# Appendix: Free-carrier absorption as a correction to the one- and two-photon intensity profile

## A.1 Premises and the uncorrected profile

A plane-wave pulse of photon energy $\hbar\omega$ travels along $z$ into an absorber that fills the half-space $z>0$. It moves at a constant group velocity $v_g$, without dispersion and without a backward wave. Time is counted in the frame of the pulse, $t=t_{\rm lab}-z/v_g$, so that the transport operator $\partial_z+v_g^{-1}\partial_{t_{\rm lab}}$ becomes $\partial_z$ at fixed $t$. The intensity just inside the surface is prescribed, so the surface reflectivity does not enter. Unless another shape is named, the pulse is rectangular, with intensity $I_0$ for $0\le t\le\tau$ and fluence $F_0=I_0\tau$.

With constant, positive one- and two-photon absorption coefficients $\alpha$ and $\beta$, the intensity obeys

$$\partial_z I=-\alpha I-\beta I^2 . \tag{A1}$$

The reciprocal $u=1/I$ satisfies the linear equation $\partial_z u=\alpha u+\beta$, whose solution is $u=(1/I_0+\beta/\alpha)e^{\alpha z}-\beta/\alpha$. The uncorrected profile, marked by a bar, is therefore

$$\bar I(z)=\frac{\alpha I_0e^{-\alpha z}}{\alpha+\beta I_0\,(1-e^{-\alpha z})}. \tag{A2}$$

As $\alpha\to0$, $(1-e^{-\alpha z})/\alpha\to z$ and the profile tends to $I_0/(1+\beta I_0z)$. In terms of

$$s=1-e^{-\alpha z},\qquad b=\frac{\beta I_0}{\alpha},\qquad D=1+bs ,$$

Eq. (A2) reads $\bar I=I_0(1-s)/D$. The depth variable $s$ runs from 0 at the surface to 1 deep in the solid, and $b$ is the ratio of two-photon to one-photon absorption at the surface.

## A.2 Where the assumption of no memory enters

Equation (A1) assumes that the loss at a given depth and time is fixed by the intensity at that depth and time. This makes $t$ a mere parameter, so that each time slice of the pulse is attenuated independently of the slices ahead of it. We now drop this assumption by letting the electron–hole pairs created earlier in the pulse absorb light.

Let $N(z,t)$ be the pair density and $\sigma$ the sum of the electron and hole absorption cross sections. The premises for the carriers are as follows:

- No pairs are present before the pulse.
- Each one-photon event and each two-photon event creates one pair, while free-carrier absorption creates none.
- During the pulse the pairs neither move, recombine nor multiply by impact ionization.
- The coefficients $\alpha$, $\beta$ and $\sigma$ do not depend on the density or energy of the carriers.

The balances of energy and of pair number are then

$$\partial_zI=-\alpha I-\beta I^2-\sigma NI,\qquad \partial_tN=\frac{\alpha I}{\hbar\omega}+\frac{\beta I^2}{2\hbar\omega}. \tag{A3}$$

The factor $1/2$ counts the two photons spent on one pair. The assumption behind Eq. (A2) amounts to setting $\sigma=0$. When $\sigma$ is kept, the reciprocal intensity obeys

$$\partial_zu=(\alpha+\sigma N)\,u+\beta , \tag{A4}$$

and the coefficient of $u$ depends, through $N$, on the whole earlier part of the pulse.

To isolate this dependence, write $I=\bar I/w$ and measure time by the fluence that has entered:

$$\theta=\frac{\sigma I_0t}{\hbar\omega},\qquad 0\le\theta\le\varepsilon,\qquad \varepsilon=\frac{\sigma F_0}{\hbar\omega}.$$

The parameter $\varepsilon$ is the number of photons that the pulse sends through one cross section $\sigma$. At fixed intensity it is proportional to $\tau$; at fixed fluence it does not depend on $\tau$.

Insert $u=wD/[I_0(1-s)]$ into Eq. (A4) and use $\partial_z=\alpha(1-s)\,\partial_s$. The result is

$$\partial_s\big[D\,(w-1)\big]=\frac{\sigma N D}{\alpha(1-s)}\,w ,$$

with $w=1$ at the surface. The second of Eqs. (A3), integrated over time, gives

$$\frac{\sigma ND}{\alpha(1-s)}=\int_0^\theta\left(\frac1w+\frac{p}{w^2}\right)d\theta',\qquad p(s)=\frac{b\,(1-s)}{2D}.$$

Here $p$ is the ratio of two-photon to one-photon pair generation in the uncorrected profile. The two relations combine into a single integral equation, equivalent to Eqs. (A3):

$$w(s,\theta)=1+\frac1{D(s)}\int_0^sds'\,w(s',\theta)\int_0^\theta d\theta'\left[\frac1{w(s',\theta')}+\frac{p(s')}{w(s',\theta')^2}\right]. \tag{A5}$$

Since $w$ is positive, the integrand is positive and $w\ge1$. Within these premises Eq. (A2) is thus an upper bound on the intensity. It is reached at the surface and at the leading edge of the pulse.

## A.3 The first correction

Expand $w=1+\theta g_1(s)+\theta^2g_2(s)+\dots$ The first order follows from setting $w=1$ on the right of Eq. (A5), that is, from letting the carriers be generated by the uncorrected profile. Because

$$1+p=\frac12+\frac{1+b}{2D},$$

the depth integral is elementary:

$$g_1(s)=\frac1D\int_0^s(1+p)\,ds'=\frac1{2D}\left[s+\frac{1+b}{b}\ln D\right]. \tag{A6}$$

With $1/I$ kept to first order in $\sigma$, the corrected profile is

$$I(z,t)\simeq\frac{I_0\,e^{-\alpha z}}{D+\dfrac{\sigma I_0t}{2\hbar\omega}\left[s+\dfrac{1+b}{b}\ln D\right]} . \tag{A7}$$

The new term in the denominator grows linearly in time, so a pulse that enters with a flat top acquires a falling one. Integration over the pulse gives the fluence at depth $z$:

$$F(z)=\bar I(z)\,\tau\left[1-\tfrac12\varepsilon g_1+O(\varepsilon^2)\right]. \tag{A8}$$

To first order, the relative loss of fluence is half the relative loss of intensity at the trailing edge.

For $b\to0$, Eq. (A6) gives $g_1\to s$. For $\alpha\to0$ at fixed $y=\beta I_0z$, we have $s\to0$, $b\to\infty$ and $D\to1+y$, so that

$$g_1\to\frac{\ln(1+y)}{2(1+y)} .$$

This is the correction belonging to the pure two-photon profile $I_0/(1+y)$.

The inequality $\ln D\le bs$ bounds the coefficient for every $b$:

$$g_1\le\frac{s\,(1+b/2)}{1+bs}\le1 .$$

Its slope is

$$\frac{dg_1}{ds}=\frac{2+b-(1+b)\ln D}{2D^2}. \tag{A9}$$

For $b\le1$ we have $\ln D\le\ln2<1$, and the slope is positive. In that range the first correction is largest at the trailing edge and deep in the solid, where it approaches $\varepsilon g_1(1)$.

## A.4 The remainder

For the second order, insert $w=1+\theta g_1$ into Eq. (A5). The time integral becomes $\theta(1+p)-\theta^2g_1(\tfrac12+p)$. On multiplication by the outer factor $1+\theta g_1$, the terms in $\theta^2p$ cancel and leave $\theta(1+p)+\tfrac12\theta^2g_1$. Hence

$$g_2(s)=\frac1{2D}\int_0^sg_1\,ds'=\frac{2\,(bs-\ln D)+(1+b)\ln^2D}{8b^2D}. \tag{A10}$$

The first term left out of Eq. (A7) is $\theta g_2/g_1$ times the term retained.

All higher orders together can be bounded as well. Let $W$ be the largest value of $w$ at depths up to $s$ and times up to $\theta$. Since $1\le w\le W$ there, Eq. (A5) gives

$$\frac{\theta g_1}{W^2}\le w-1\le W\theta g_1 .$$

Applied at the point where $w=W$, together with $g_1\le1$, the right-hand inequality yields $W\le1+W\theta$. For $\theta<1$ this means $W\le1/(1-\theta)$, and therefore

$$(1-\theta)^2\,\theta g_1\le w-1\le\frac{\theta g_1}{1-\theta}. \tag{A11}$$

These bounds cover the whole pulse when $\varepsilon<1$, that is, when $F_0<\hbar\omega/\sigma$. The relative error of the first correction thus vanishes with $\varepsilon$, whatever the value of $b$.

The case $\beta=0$ can be solved in closed form and provides a check on both coefficients. With the running fluence $\Phi(z,t)=\int_0^tI\,dt'$, the pair density is $N=\alpha\Phi/\hbar\omega$. The first of Eqs. (A3), integrated over time, becomes

$$\partial_z\Phi=-\alpha\Phi-\frac{\sigma\alpha}{2\hbar\omega}\,\Phi^2 .$$

This has the form of Eq. (A1), so $\Phi=I_0t\,(1-s)/(1+\theta s/2)$. Differentiation with respect to $t$ gives $w=(1+\theta s/2)^2$. Its coefficients $s$ and $s^2/4$ are the limits of Eqs. (A6) and (A10) as $b\to0$.

## A.5 Deposited energy and apparent two-photon coefficient

At the surface the intensity is prescribed, so Eqs. (A3) can be integrated there without expansion. The pair density at the end of the pulse and the absorbed energy per volume, $Q=-dF/dz$, are

$$N(0,\tau)=\frac{\alpha F_0}{\hbar\omega}\left(1+\frac b2\right),\qquad Q(0)=\alpha F_0\left[1+b+\frac\varepsilon2\left(1+\frac b2\right)\right]. \tag{A12}$$

Free-carrier absorption raises the energy deposited at the surface and leaves the number of pairs there unchanged.

Both $b$ and $\varepsilon$ are proportional to $I_0$, so lowering the intensity does not separate free-carrier from two-photon absorption. To compare them, take a weak pulse of any shape $I_s(t)$ just inside the surface, with running fluence $\Phi_s(t)$ and total fluence $F_0$. To lowest order in its amplitude, the absorption coefficient in excess of $\alpha$ is $(\beta I_s+\sigma\alpha\Phi_s/\hbar\omega)\,e^{-\alpha z}$. Integration over depth gives

$$I(z,t)\simeq I_s\,e^{-\alpha z}\left[1-s\left(\frac{\beta I_s}{\alpha}+\frac{\sigma\Phi_s}{\hbar\omega}\right)\right].$$

Now integrate over time, using $\int I_s\Phi_s\,dt=F_0^2/2$ and defining the effective duration $\tau_e=F_0^2/\int I_s^2\,dt$:

$$F(z)\simeq F_0\,e^{-\alpha z}\left[1-\frac{sF_0}{\alpha\tau_e}\,\beta_{\rm app}\right],\qquad \beta_{\rm app}=\beta+\frac{\sigma\alpha\tau_e}{2\hbar\omega}. \tag{A13}$$

At this order the fluence is the one that Eq. (A2) would give with $\beta_{\rm app}$ in place of $\beta$. A rectangular pulse has $\tau_e=\tau$. A Gaussian pulse with full width at half maximum $\tau$ has $\tau_e=\tau\sqrt{\pi/(2\ln2)}$. The two contributions to $\beta_{\rm app}$ are equal when $\tau_e$ reaches

$$\tau_*=\frac{2\hbar\omega\beta}{\sigma\alpha}.$$

## A.6 Size of the correction in a model of silicon

Take a wavelength of 800 nm and a duration of 100 fs. The photon energy, 1.55 eV, exceeds the fundamental gap of crystalline silicon, 1.12 eV (compiled value, Wing 2021), so energy conservation allows a pair to be created by one photon as well as by two.

The three optical coefficients are assumed parameters of the model: $\alpha$ = 1000 cm⁻¹, $\beta$ = 2 cm/GW and $\sigma$ = 5 × 10⁻¹⁸ cm². All results below belong to this model. Its fluence scale $\hbar\omega/\sigma$ is 49.7 mJ/cm², which a rectangular pulse of the given duration reaches at 497 GW/cm².

For $I_0$ = 50 GW/cm² the fluence is 5 mJ/cm², so that $b$ = 0.100 and $\varepsilon$ = 0.101. By Eq. (A12), the pair density at the surface reaches 2.11 × 10¹⁹ cm⁻³. The free-carrier absorption coefficient $\sigma N$ is then 106 cm⁻¹, larger than the two-photon term $\beta I_0$ = 100 cm⁻¹ that Eq. (A1) retains.

At the trailing edge, the first correction $\varepsilon g_1$ is 6.19 % at the depth $z=1/\alpha$ and tends to 9.37 % deep in the solid. There Eq. (A7) puts the intensity 8.57 % below Eq. (A2). The bounds (A11) place the reduction given by the full Eqs. (A3) between 7.05 % and 9.44 %. The first-order loss of fluence at large depth is 4.69 %. The energy deposited at the surface rises by 4.81 %, from 5.50 to 5.76 J/cm³.

The table gives the first two terms of $w-1$, at the trailing edge and for $s\to1$, at three intensities.

| $I_0$ (GW/cm²) | $F_0$ (mJ/cm²) | $b$ | $\varepsilon$ | $\varepsilon g_1(1)$ | $\varepsilon^2g_2(1)$ |
|---|---|---|---|---|---|
| 10 | 1 | 0.0200 | 0.0201 | 0.0198 | 9.87 × 10⁻⁵ |
| 50 | 5 | 0.100 | 0.101 | 0.0937 | 0.00223 |
| 200 | 20 | 0.400 | 0.403 | 0.313 | 0.0258 |

Every row has $b<1$ and $\varepsilon<1$, so the listed first correction is the largest over depth and time, and the bounds (A11) apply. In every row the second-order term is less than a tenth of the first.

The expansion of $w$ and the bounds (A11) translate into the reduction $1-I/\bar I=1-1/w$, plotted against $I_0$ at the trailing edge and for $s\to1$, with $\tau$ = 100 fs and the model values of $\alpha$, $\beta$ and $\sigma$ held fixed. At low intensity the two bounds close in on the first-order result of Eq. (A7). At higher intensity they spread widely, while the second-order term raises the reduction only slightly, from 23.9 % to 25.3 % at 200 GW/cm².

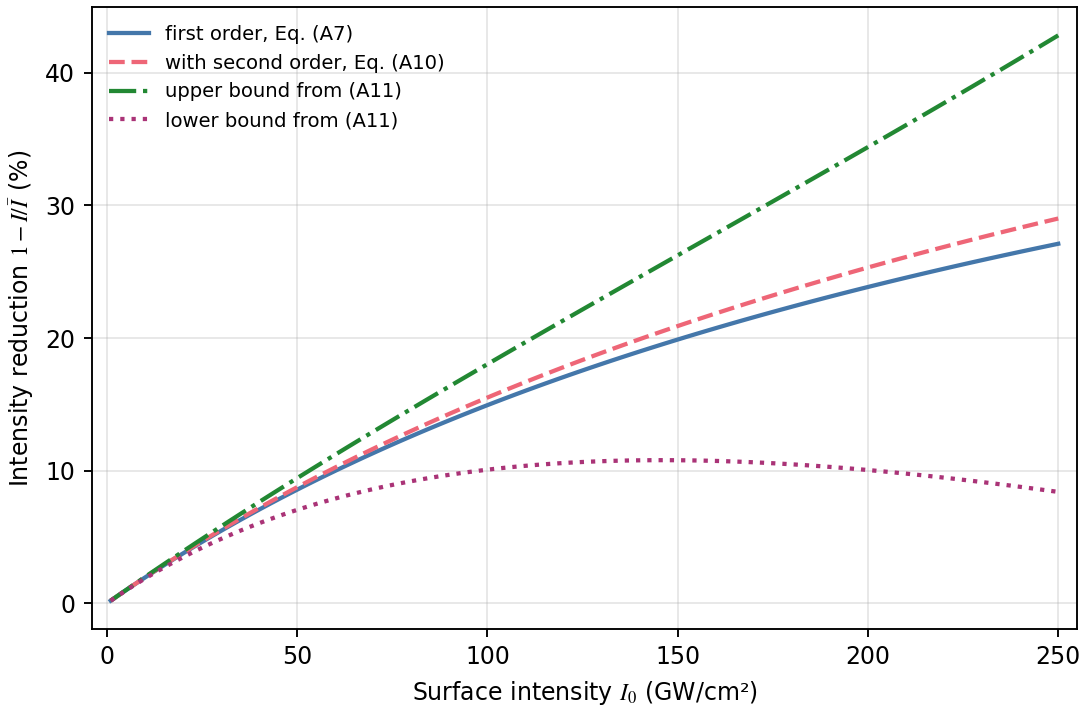

In the weak-pulse limit, Eq. (A13) gives $\beta_{\rm app}$ = 3.01 cm/GW for the rectangular pulse and 3.52 cm/GW for a Gaussian pulse of the same full width at half maximum. These exceed the assumed $\beta$ by 50.3 % and 75.8 %, and the crossover duration $\tau_*$ is 199 fs. The fractional excess equals $\tau_e/\tau_*$ and does not depend on the intensity. Keeping it below one tenth in this model requires an effective duration shorter than 19.9 fs.